# Optimum electrode radius of stacked coaxial DRAM capacitors

## Problem

A three-dimensional DRAM stacks its storage capacitors as horizontal, parallel cylinders whose axes form a square lattice. Each capacitor has a solid metal rod of radius $r$ as its storage electrode, a coaxial titanium oxide shell of thickness $t$, and a ruthenium outer electrode. Each cell is allotted a ruthenium thickness $m$ around its oxide. The wall between two neighbouring oxide shells is therefore $2m$ thick at its thinnest, and the lattice pitch is

$$p = 2(r+t+m).$$

Ruthenium also fills the corners between the cells, so the outer electrodes form one connected plate.

| Quantity | Symbol | Value |
|---|---|---|
| Oxide thickness | $t$ | 6 nm |
| Ruthenium thickness per cell | $m$ | 4 nm |
| Relative permittivity of the oxide (assumed) | $\varepsilon_r$ | 80 |
| Required storage capacitance | $C_s$ | 5 fF |
| Voltage across the oxide | $V$ | 0.5 V |
| Length of the access region, part (e) (assumed) | $\ell_0$ | 100 nm |

Treat the array as a model system with these premises:

1. Both electrodes are ideal conductors.
2. The oxide is a linear, isotropic, uniform dielectric without space charge. Its permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ does not depend on $r$ or $t$. SI units are used, with $\varepsilon_0$ = 8.854 pF/m.
3. The field does not vary along the axis, and the ends of a cylinder add no capacitance.
4. The lattice is unbounded, so each cell occupies a cross-section $p^2$.

Results that contain $\varepsilon_r$ or $\ell_0$ belong to this model and are not measured properties of a titanium oxide capacitor.

**(a)** Derive the condition on $r$ that maximises the capacitance per volume at fixed $t$ and $m$. Show that there is a single maximum, and find its position for $t\ll m$.

**(b)** Find the optimum radius and pitch for the data above.

**(c)** Find the peak capacitance per volume, the capacitor length that gives $C_s$, and the largest field in the oxide.

**(d)** Find the loss caused by choosing $r=m$, and the range of radii that keeps at least 95 percent of the peak.

**(e)** Let each cell also need a length $\ell_0$ for its access transistor, with the same cross-section $p^2$ and no storage capacitance. Find the radius that minimises the volume of the whole cell.

## Solution

Answer each question marked **Predict** before reading the lines below it.

### Step 1. The capacitance of one cell

> **Predict.** The outer electrode of a cell has a square outline. Does its capacitance depend on that outline, or on the voltages of the neighbouring rods?

It depends on neither. The oxide is bounded by two equipotential cylinders, of radii $r$ and $r+t$, and their potentials fix the field between them. That field is radial.

Let the rod carry a charge $q$ per length, and let $\rho$ be the distance from the axis. Gauss's law on a coaxial cylinder inside the oxide gives $2\pi\rho\,\varepsilon E=q$, so

$$E(\rho)=\frac{q}{2\pi\varepsilon\rho}.$$

The potential of the rod relative to the plate is the integral of this field across the oxide:

$$V=\int_r^{r+t}E\,d\rho=\frac{q}{2\pi\varepsilon}\,\Lambda,\qquad \Lambda\equiv\ln\!\left(1+\frac{t}{r}\right).$$

The capacitance per length is therefore

$$C'=\frac{q}{V}=\frac{2\pi\varepsilon}{\Lambda}. \tag{1}$$

A thicker rod has a smaller $\Lambda$ and hence a larger $C'$.

### Step 2. The capacitance per volume

> **Predict.** Since $C'$ rises with $r$, does the capacitance per volume rise too? Examine a very thin rod and a very thick one.

A length $\ell$ of one cell has capacitance $C'\ell$ and volume $p^2\ell$. The length cancels in their ratio:

$$c_V=\frac{C'}{p^2}=\frac{\pi\varepsilon}{2\,(r+t+m)^2\,\ln(1+t/r)}. \tag{2}$$

As $r\to0$, the pitch tends to the finite value $2(t+m)$ while the logarithm diverges, so $c_V\to0$. As $r\to\infty$, the logarithm approaches $t/r$ and $c_V$ approaches $\pi\varepsilon/(2tr)$, which also tends to zero. In this second limit the capacitance grows as $r$ and the occupied area as $r^2$.

The function is positive and continuous between these limits, so it has a maximum at a finite radius. A capacitor of given $C_s$ occupies the volume $C_s/c_V$, and the same radius makes that volume smallest.

### Step 3. A first estimate with the oxide unrolled

Define the mid-radius of the oxide, $a=r+t/2$, and the remainder of the half-pitch, $b=m+t/2$, so that $p=2(a+b)$. For a first estimate, replace the shell by a flat capacitor of width $2\pi a$ and thickness $t$. Its capacitance per length is $2\pi\varepsilon a/t$, which gives

$$c_{\rm flat}=\frac{\pi\varepsilon}{2t}\,\frac{a}{(a+b)^2}.$$

> **Predict.** At fixed $b$, which value of $a$ maximises $a/(a+b)^2$?

Because $(a+b)^2=4ab+(a-b)^2$, the fraction is at most $1/(4b)$, and it takes that value at $a=b$. The two terms $t/2$ cancel in this equality, so the flat estimate peaks at $r=m$, with

$$c_{\rm flat}^{\max}=\frac{\pi\varepsilon}{4t\,(2m+t)}. \tag{3}$$

To compare the estimate with equation (2), introduce

$$y=\frac{t}{2a}=\frac{t}{2r+t},\qquad 0<y<1.$$

Then $1+t/r=(1+y)/(1-y)$, and the logarithm has the series

$$\Lambda=2\operatorname{artanh}y=2\left(y+\frac{y^3}{3}+\frac{y^5}{5}+\dots\right)>2y. \tag{4}$$

The flat estimate keeps the first term, $2y=t/a$. Hence $c_V=c_{\rm flat}\,y/\operatorname{artanh}y$, which is smaller than $c_{\rm flat}$ at every radius. Equation (3) is thus an upper bound on $c_V$.

> **Predict.** Does the curvature factor $y/\operatorname{artanh}y$ move the peak to a radius above $m$ or below it?

It moves the peak above $m$. The factor rises as $y$ falls, and $y$ falls as $r$ grows. At $r=m$ the flat estimate has zero slope while the factor is still rising, so $c_V$ is still rising there.

### Step 4. The condition for the optimum

> **Predict.** Will the optimum radius depend on the permittivity?

It will not, because $\varepsilon$ is a constant factor in equation (2) and drops out of the logarithmic derivative. With

$$\frac{d\Lambda}{dr}=\frac{1}{r+t}-\frac1r=-\frac{t}{r(r+t)},$$

that derivative is

$$\frac{d\ln c_V}{dr}=\frac{t}{r(r+t)\Lambda}-\frac{2}{r+t+m}. \tag{5}$$

The first term is the fractional gain in capacitance per unit increase of radius. The second is the fractional growth of the occupied area. They balance at the optimum radius $r_*$:

$$\boxed{\,t\,(r_*+t+m)=2\,r_*(r_*+t)\,\ln\!\left(1+\frac{t}{r_*}\right)} \tag{6}$$

Both sides have the dimension of an area.

### Step 5. There is a single maximum

Measure lengths in units of the oxide thickness, with $x=r/t$ and $\mu=m/t$. Dividing equation (6) by $t^2$ and isolating $\mu$ gives

$$g(x_*)=\mu,\qquad g(x)\equiv2x(x+1)\ln\!\left(1+\frac1x\right)-x-1. \tag{7}$$

> **Predict.** Which property of $g$ would rule out a second solution? Can inequality (4) establish it?

A strictly increasing $g$ takes each value at most once. Differentiation gives

$$g'(x)=2(2x+1)\ln\!\left(1+\frac1x\right)-3. \tag{8}$$

Since $2x+1=1/y$ and $\Lambda>2y$, the first term exceeds 4, and so $g'>1$. The function starts from $-1$ as $x\to0$ and increases without bound. It therefore crosses every positive $\mu$ once.

Over a common denominator, equation (5) reads

$$\frac{d\ln c_V}{dr}=\frac{t^2\,[\mu-g(x)]}{r(r+t)(r+t+m)\,\Lambda}.$$

The denominator is positive. Thus $c_V$ rises for $r<r_*$ and falls for $r>r_*$, and the root of equation (6) is the global maximum.

### Step 6. The thin-oxide limit and a bracket for the root

> **Predict.** For a thin oxide, is the shift $r_*-m$ of first or of second order in $t$? Recall the cancellation in Step 3.

Insert $x(x+1)=(1-y^2)/(4y^2)$ and the series (4) into the first term of $g$, and collect equal powers of $y$:

$$2x(x+1)\Lambda=\frac{1-y^2}{y^2}\operatorname{artanh}y=\frac1y-S(y),$$

$$S(y)=\sum_{k=1}^{\infty}\left(\frac{1}{2k-1}-\frac{1}{2k+1}\right)y^{2k-1}=\frac23\,y+\frac{2}{15}\,y^3+\dots$$

With $1/y=2x+1$ this gives $g=x-S$, and equation (7) becomes

$$r_*=m+t\,S(y_*),\qquad y_*=\frac{t}{2r_*+t}. \tag{9}$$

Every term of $S$ is positive, so $S>2y/3$. The coefficients form a telescoping series with sum 1, and $y^{2k-1}<y$ for $k>1$, so $S<y$. Multiplying these bounds by $t(2r_*+t)$ gives

$$\frac23\,t^2<(r_*-m)(2r_*+t)<t^2. \tag{10}$$

It follows that $0<r_*-m<t^2/(2m+t)$, so the shift is of second order. For $t\ll m$ we have $y_*\to t/(2m)$ and $S\to2y_*/3$, and therefore

$$r_*\simeq m+\frac{t^2}{3m}.$$

**Answer (a).** The optimum is the single root of equation (6). It exceeds $m$ for every oxide thickness and tends to $m$ as $t/m\to0$.

Inequality (10) also brackets the root for any ratio $t/m$. The product $(r-m)(2r+t)$ increases with $r$ for $r>m$. Setting it equal to each bound and taking the positive root of the quadratic gives $r_-<r_*<r_+$, where

$$r_-=\frac{2m-t+\sqrt{(2m+t)^2+16t^2/3}}{4},\qquad r_+=\frac{2m-t+\sqrt{(2m+t)^2+8t^2}}{4}. \tag{11}$$

### Step 7. The radius for the given stack

> **Predict.** Here $t/m$ = 1.5, so the premise $t\ll m$ is not met. Will $r_*$ lie within a tenth of $m$?

The lower end of the bracket is

$$r_-=\frac{2\ \text{nm}+\sqrt{196\ \text{nm}^2+192\ \text{nm}^2}}{4}=5.424\ \text{nm},$$

and the upper end is $r_+$ = 6.000 nm. Even the lower end exceeds $m$ by more than a third.

To refine the root, apply Newton's method to equation (7), with $\mu$ = 0.66667. Start from $x_0=r_-/t$ = 0.90407, and take the slope from equation (8):

$$x_1=x_0-\frac{g(x_0)-\mu}{g'(x_0)}=0.90407-\frac{0.66029-0.66667}{1.183}=0.9095.$$

Solving equation (7) to convergence gives $x_*$ = 0.9095, so one step is enough at this precision.

**Answer (b).**

$$r_*=x_*t=5.46\ \text{nm},\qquad p_*=2(r_*+t+m)=30.9\ \text{nm}.$$

As a check, substitute the radius into equation (6), with $\Lambda_*=\ln(1+t/r_*)$ = 0.7417. The left side is 92.74 nm² and the right side is 92.74 nm². The optimum lies 36 percent above the thin-oxide value $m$, whatever permittivity is assumed.

### Step 8. Capacitance, length and field

The assumed permittivity gives $2\pi\varepsilon$ = 4.451 fF/µm. Equations (1) and (2) then yield

$$C'_*=\frac{4.451\ \text{fF}/\mu\text{m}}{0.7417}=6.00\ \text{fF}/\mu\text{m},$$

$$c_V^*=\frac{6.00\ \text{fF}/\mu\text{m}}{(0.03091\ \mu\text{m})^2}=6.28\ \text{pF}/\mu\text{m}^3.$$

Using equation (6) to eliminate the logarithm from equation (2) gives a second form of the peak value:

$$c_V^*=\frac{\pi\varepsilon\,r_*(r_*+t)}{t\,(r_*+t+m)^3}.$$

It evaluates to the same 6.28 pF/µm³. This lies below the bound (3), which is 6.62 pF/µm³.

The required capacitance fixes the length:

$$\ell_*=\frac{C_s}{C'_*}=\frac{5\ \text{fF}}{6.00\ \text{fF}/\mu\text{m}}=0.833\ \mu\text{m}.$$

> **Predict.** Where in the oxide is the field largest, and is it above or below the flat-plate value $V/t$?

Eliminating $q$ from the field of Step 1 gives $E=V/(\rho\Lambda)$, which is largest at the surface of the rod. Since $\ln(1+t/r)<t/r$, we have $r\Lambda<t$, so the field there exceeds $V/t$. At the optimum,

$$E_{\max}=\frac{V}{r_*\Lambda_*}=\frac{0.5\ \text{V}}{5.457\ \text{nm}\times0.7417}=0.124\ \text{V/nm}=1.24\ \text{MV/cm}.$$

**Answer (c).** The model has a peak of 6.28 pF/µm³. Each capacitor is 0.833 µm long and occupies $p_*^2\ell_*$ = 7.96 × 10⁻⁴ µm³. Its largest field is 1.24 MV/cm, which is 1.48 times $V/t$.

### Step 9. The width of the peak

> **Predict.** The choice $r=m$ misses the optimum radius by more than a quarter of its value. Is the loss in $c_V$ nearer to 1 percent or to 10 percent?

The table follows from equations (1) and (2), together with $\ell=C_s/C'$ and $E_{\max}=V/(r\Lambda)$.

| $r$ (nm) | $p$ (nm) | $C'$ (fF/µm) | $c_V/c_V^*$ | $\ell$ (µm) | $E_{\max}$ (MV/cm) |
|---|---|---|---|---|---|
| 2 | 24 | 3.21 | 0.888 | 1.56 | 1.80 |
| 4 ($=m$) | 28 | 4.86 | 0.987 | 1.03 | 1.36 |
| 5.46 ($=r_*$) | 30.9 | 6.00 | 1 | 0.833 | 1.24 |
| 10 | 40 | 9.47 | 0.943 | 0.528 | 1.06 |
| 20 | 60 | 17.0 | 0.750 | 0.295 | 0.953 |

The loss at $r=m$ is nearer to 1 percent. The slope of $c_V$ vanishes at the peak, so the loss begins at second order in $r-r_*$. The length and the field have no stationary point there: at $r=m$ the capacitor is 24 percent longer and its largest field is 10 percent higher.

By Step 5, $c_V$ falls monotonically on each side of the peak. The equation

$$\frac{c_V}{c_V^*}=\frac{(r_*+t+m)^2\,\Lambda_*}{(r+t+m)^2\,\ln(1+t/r)}=0.95$$

therefore has one root below $r_*$ and one above. Solving it numerically gives the ends of the allowed range.

Step 9 is illustrated by the plot of $c_V$ from equation (2) against $r$, together with the flat estimate, for $t$ = 6 nm, $m$ = 4 nm and the assumed $\varepsilon_r$ = 80. The flat estimate peaks at $r=m$ and lies above $c_V$ at every radius, while $c_V$ has its broad maximum at $r_*$ = 5.46 nm. The horizontal line at 95 percent of that maximum cuts $c_V$ at the two ends of the range, which reaches farther above $r_*$ than below it.

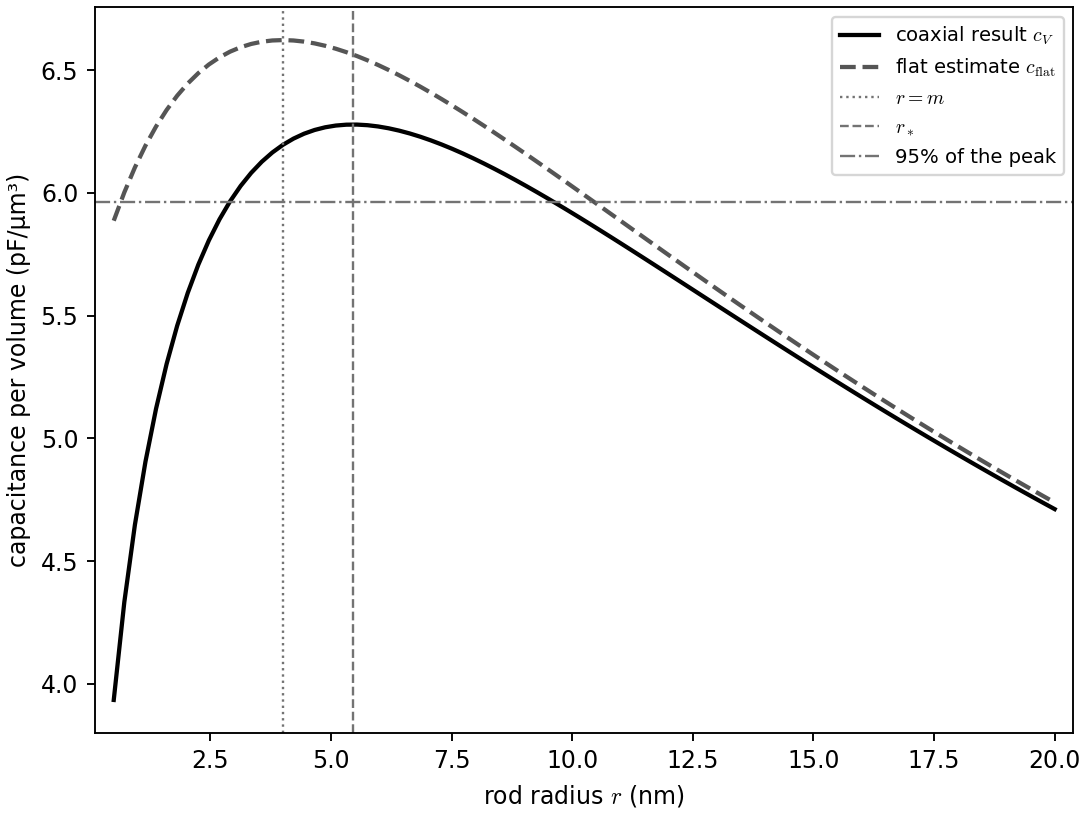

**Answer (d).** Choosing $r=m$ loses 1.3 percent. Radii from 2.91 nm to 9.61 nm keep at least 95 percent of the peak.

> **Predict.** The two ends of this range need the same capacitor volume. Which end has the shorter capacitor, and which has the lower field?

The larger radius has both. The length is proportional to $\Lambda$, which falls with $r$. The field is inversely proportional to $r\Lambda$, whose derivative $\Lambda-t/(r+t)$ is positive because $\Lambda>2t/(2r+t)$ by inequality (4). From the lower end to the upper end, the length falls from 1.26 µm to 0.545 µm, and the field falls from 1.54 MV/cm to 1.07 MV/cm.

### Step 10. Adding the access region

> **Predict.** The access region adds a volume $p^2\ell_0$ and no capacitance. Does the best radius move up or down?

The capacitor length is $\ell=C_s\Lambda/(2\pi\varepsilon)$, so the whole cell has the volume

$$\Omega=p^2(\ell+\ell_0)=\frac{2C_s}{\pi\varepsilon}\,(r+t+m)^2\,(\Lambda+\lambda),\qquad \lambda\equiv\frac{2\pi\varepsilon\,\ell_0}{C_s}.$$

The constant $\lambda$ has no derivative with respect to $r$, so the calculation of Step 4 carries over with $\Lambda+\lambda$ in place of $\Lambda$. The condition $d\Omega/dr=0$ becomes $t(r+t+m)=2r(r+t)(\Lambda+\lambda)$, or

$$g(x)+2\lambda\,x(x+1)=\mu. \tag{12}$$

The added term is positive and increasing. The left side therefore still crosses $\mu$ once, and it does so at a smaller $x$ than before. The derivative $d\Omega/dr$ has the sign of the left side minus $\mu$, so this root is the minimum of $\Omega$. The best radius moves down.

With the assumed access length,

$$\lambda=\frac{4.45\ \text{fF}/\mu\text{m}\times0.100\ \mu\text{m}}{5\ \text{fF}}=0.0890,$$

and equation (12) has the root $x$ = 0.7255.

**Answer (e).** The best radius of the model cell is 4.35 nm, with a pitch of 28.7 nm and a capacitor length of 0.973 µm. The cell volume is 8.84 × 10⁻⁴ µm³, which is 0.83 percent less than that of a whole cell built with the radius from part (b). This optimum depends on $\varepsilon$ and $C_s$ through $\lambda$.

## Three variations

Each variation starts from parts (a) to (c), without the access region.

> **Predict.** The axes are moved to a triangular lattice with the same nearest-neighbour distance $p$. What happens to $r_*$ and $c_V^*$?

The area per cell becomes $\sqrt3\,p^2/2$. A constant factor drops out of equation (5), so $r_*$ is unchanged. The peak rises by the factor $2/\sqrt3$, to 7.25 pF/µm³.

> **Predict.** Both $t$ and $m$ are halved. What happens to the radius, the peak, the length and the field?

The ratio $\mu$ is unchanged, so $x_*$ and $\Lambda_*$ are unchanged. The radius and the pitch are halved, and $c_V^*$ is multiplied by 4. The capacitance per length stays the same, and so does the length needed for $C_s$. At the same voltage, $E_{\max}$ doubles.

> **Predict.** The 4 nm of ruthenium is now the whole wall shared by two neighbours, and the oxide is unchanged. Is the optimum radius halved?

The thickness per cell is now $m$ = 2 nm. Since $g$ is increasing, the smaller $\mu$ gives a smaller radius. That smaller radius raises $y_*$ and with it the term $tS(y_*)$ in equation (9), so the radius falls by less than half. Equation (7) gives $r_*$ = 3.83 nm, and equation (2) gives a peak of 8.43 pF/µm³.